# Buckling threshold of a compressed buckled-honeycomb monolayer

Under 2 % biaxial compression, the flat layer is unstable to flexural (ZA) waves wherever the stress curve in Fig. 1a lies above the rigidity $\kappa(q)$. The simplest estimate holds $\kappa$ at the long-wave value of the unstrained layer, $\kappa_b=1.295$ eV, and places the threshold $q^*$ only 1.8 % above the exact 0.338 Å⁻¹. Restoring the $q$ dependence of the unstrained rigidity makes the estimate worse, with an error of 13 %.

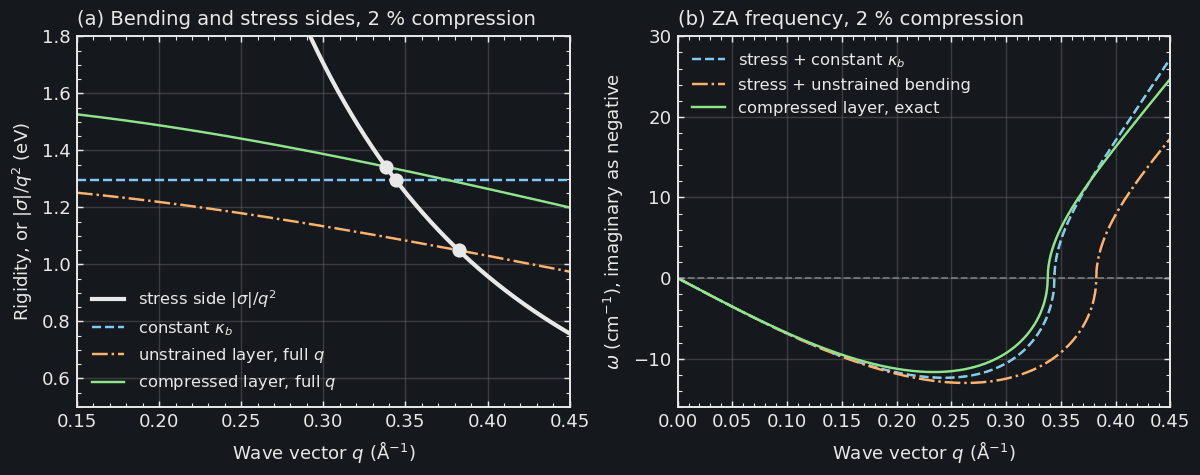

**Figure 1.** Harmonic lattice dynamics of a spring model that represents no specific material, with $\mathbf q$ along a primitive lattice vector and the buckling height relaxed. (a) Rigidity $\kappa(q)$, defined by $M\omega^2/A=-|\sigma|q^2+\kappa(q)q^4$ ($M$, $A$: cell mass and area), and the stress side $|\sigma|/q^2$, with $|\sigma|=0.1535$ eV/Å². Dots mark the thresholds $q^*$. (b) Corresponding ZA frequencies; negative values denote imaginary $\omega$.

The vertical gaps in Fig. 1a near the exact threshold explain this reversal. Finite-$q$ softening (dashed to orange) removes about 0.20 eV from the rigidity, while compression (orange to green) adds about 0.25 eV. The constant-$\kappa_b$ estimate omits both and benefits from their near cancellation. Nor does either correction become negligible first at small strain $\epsilon$: the leading softening scales as $q^{*2}\propto|\sigma|\propto|\epsilon|$, and the stiffening is also generically linear in $|\epsilon|$. A consistent first correction to $q^*$ therefore needs both, although how closely they cancel depends on the model.

Agreement at the threshold does not validate the constant-$\kappa_b$ dispersion elsewhere. The dashed and green curves cross near 0.376 Å⁻¹ in both panels; beyond this point the constant rigidity is too stiff, and by 0.45 Å⁻¹ it overestimates $\omega$ by about 10 %. Near $\Gamma$, by contrast, the three branches in Fig. 1b merge because stress dominates, so their initial slope cannot test the bending term.